## A wrong stopping radius for a photoetched InGaN dot

**Student:** My stopping radius is marked wrong, and I want to defend it. I take a spherical dot of radius $R$ and bulk gap $E_g$, with one isotropic parabolic band each for electrons and holes, of positive masses $m_e$ and $m_h$. Both carriers meet infinite walls at the surface. The model has no Coulomb interaction and no internal electric field.

**Lecturer:** What are your premises for the etch?

**Student:** Absorption has a sharp edge: the dot absorbs when the photon energy $h\nu$ reaches or exceeds the least energy needed to create an electron–hole pair, and not otherwise. The photogenerated holes drive the etch, which runs while the dot absorbs and stops when it does not. The dot starts large enough to absorb, stays spherical and shrinks continuously. The light is monochromatic, with excess energy $\Delta=h\nu-E_g>0$.

For a model InGaN dot I assume $E_g$ = 2.80 eV, $m_e$ = 0.20 $m_0$ and $m_h$ = 0.80 $m_0$, where $m_0$ is the free-electron mass, so the numerical results belong to this model. The tunable violet laser is set to 405 nm, giving $h\nu$ = 3.061 eV and $\Delta$ = 261 meV.

### The wrong attempt

**Student:** Angular momentum adds a positive centrifugal energy, so the lowest state of a carrier of mass $m$ is spherically symmetric. Writing its envelope as $\psi=u(r)/r$, I have

$$-\frac{\hbar^2}{2m}u''=\varepsilon u,\qquad u(0)=u(R)=0 .$$

The nodeless solution, normalised over the sphere, and its energy are

$$\psi(r)=\frac{\sin(\pi r/R)}{r\sqrt{2\pi R}},\qquad \varepsilon(m,R)=\frac{\pi^2\hbar^2}{2mR^2}. \tag{1}$$

Etching pushes the electron level up until the photon can no longer reach it. I therefore put the stop at

$$h\nu=E_g+\frac{\pi^2\hbar^2}{2m_eR_w^2}\qquad\text{(wrong)}, \tag{W1}$$

which gives

$$R_w=\frac{\pi\hbar}{\sqrt{2m_e\Delta}}\qquad\text{(wrong)}. \tag{W2}$$

My wrong answer is thus 2.68 nm. But it has the dimension of a length, it falls as the photon energy rises, and it diverges as $h\nu$ approaches the bulk gap. What gives it away?

### The symptom

**Lecturer:** Those three checks would be passed with any mass in the denominator. Try exchanging the two masses. The electron and the hole occupy the same sphere and have kinetic energies of the same form, so the exchange merely relabels them. The least energy of a pair is unchanged, and the stopping radius must be unchanged too. Your formula jumps from 2.68 nm to 1.34 nm.

**Student:** But the carriers do different jobs. The holes drive the etch.

**Lecturer:** They do so after a pair has been created. By your premise, the stop depends on whether the photon can create one. Add up the energy at your radius. According to (W1), the gap and the electron's confinement have used the entire photon. Equation (1) applies to the hole as well, so the hole needs a further

$$\varepsilon(m_h,R_w)=\frac{m_e}{m_h}\,\varepsilon(m_e,R_w)=\frac{m_e}{m_h}\,\Delta . \tag{2}$$

That is 65.3 meV which the photon does not supply. To reach $R_w$, the dot would have to keep etching after it had stopped absorbing.

### The faulty line

**Student:** Then is equation (1) at fault?

**Lecturer:** Equation (1) is right, and (W2) follows from (W1). The faulty line is (W1). Put the zero of electron energy at the top of the bulk valence band. The lowest conduction level of the dot is then $E_g+\varepsilon(m_e,R)$. You equated that level to $h\nu$, which means lifting the electron from energy zero. The dot has no state there: confinement has moved its highest valence level down to $-\varepsilon(m_h,R)$.

**Student:** The hole is the heavier particle, though. Surely it feels the walls less?

**Lecturer:** The envelope in (1) contains no mass, so both carriers have the same mean square momentum, $(\pi\hbar/R)^2$. The heavier one pays less energy, in the ratio $m_e/m_h$, which is 0.25 here. Dropping its share amounts to making $m_h$ infinite, contrary to your own parameters.

### The mended derivation

**Lecturer:** The least energy of a pair is the difference between the two levels:

$$E_1(R)=E_g+\frac{\pi^2\hbar^2}{2R^2}\left(\frac1{m_e}+\frac1{m_h}\right)=E_g+\frac{\pi^2\hbar^2}{2\mu R^2}, \tag{3}$$

where $\mu=m_em_h/(m_e+m_h)$ is the reduced mass.

**Student:** I object to that. A reduced mass describes relative motion, and we have no attraction binding the two particles together.

**Lecturer:** We have introduced no relative coordinate. Two independent confinement energies share the factor $\pi^2\hbar^2/(2R^2)$, and adding them adds the reciprocal masses. The symbol $1/\mu$ stands for that sum.

Now $E_1$ rises monotonically as the dot shrinks. Etching therefore continues until $E_1(R)=h\nu$, at the radius

$$\boxed{R_*=\frac{\pi\hbar}{\sqrt{2\mu\,(h\nu-E_g)}}} \tag{4}$$

Every dot that starts larger ends at this radius, whatever its initial size. The formula is symmetric in the two masses, and the energy balances. With $\mu$ = 0.160 $m_0$ we get $R_*$ = 3.00 nm. There the electron takes 209 meV and the hole 52.3 meV, which together make up $\Delta$.

Where does the shrinking dot stop absorbing? The plot shows the pair energy $E_1(R)$ and your electron-only energy $E_g+\varepsilon(m_e,R)$ against the radius, for your assumed gap and masses, with the photon energy fixed at 3.061 eV. As the etch moves the dot from right to left, $E_1$ reaches $h\nu$ first, at $R_*$ = 3.00 nm; your curve gets there only at $R_w$ = 2.68 nm, where a pair already costs 65.3 meV more than the photon supplies.

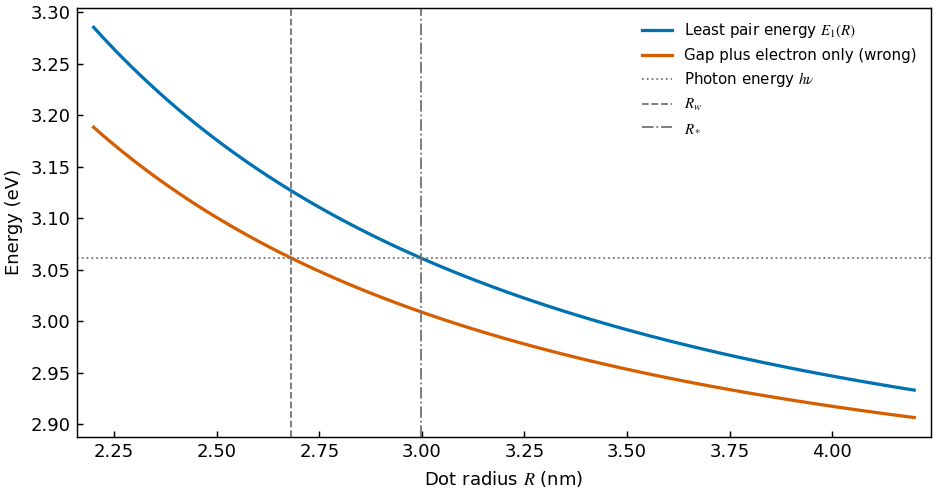

**Student:** Could I have caught the slip by checking the sensitivity to the photon energy?

**Lecturer:** Take the logarithm of (4) and differentiate. For a change $\delta E$ in photon energy with $|\delta E|\ll\Delta$, the first-order result is

$$\frac{\delta R_*}{R_*}=-\frac{\delta E}{2(h\nu-E_g)}. \tag{5}$$

The minus sign says that more energetic photons leave smaller dots. The mass has cancelled, so (W2) gives the same relative sensitivity, and this check cannot expose the slip.

A small spread $\delta E>0$ of photon energies thus corresponds to a range of threshold radii of relative width $\delta E/(2\Delta)$. For a spread of 5 meV that is 0.96 %, or 0.029 nm. If one beam contains the whole spread, this is the range over which the dot loses its absorption. It goes on etching while any part of the beam is absorbed, so the highest photon energy present sets the final radius.

### The size of the error

**Student:** Then how far off was I?

**Lecturer:** Divide (W2) by (4):

$$\frac{R_w}{R_*}=\sqrt{\frac{\mu}{m_e}}=\frac{1}{\sqrt{1+m_e/m_h}}. \tag{6}$$

For any finite positive hole mass your radius is too small. Here the ratio is 0.894, so you underestimate the radius by 10.6 % and the volume by 28.4 %. Neither the gap nor the photon energy appears in (6), so the relative error stays the same as the laser is tuned:

| Wavelength (nm) | $\Delta$ (meV) | Wrong $R_w$ (nm) | Mended $R_*$ (nm) | $R_*-R_w$ (nm) |
|---|---|---|---|---|
| 390 | 379 | 2.23 | 2.49 | 0.26 |
| 405 | 261 | 2.68 | 3.00 | 0.32 |
| 420 | 152 | 3.52 | 3.93 | 0.42 |

At 405 nm your error is more than ten times the range of radii that we found for the 5 meV spread.

**Student:** Suppose I still want a dot of radius 2.68 nm. What must I change?

**Lecturer:** Supply the hole's energy from (2). The photon energy must rise to

$$h\nu'=E_g+\left(1+\frac{m_e}{m_h}\right)\Delta ,$$

which is 3.127 eV. You must tune the laser from 405 nm to 396.5 nm.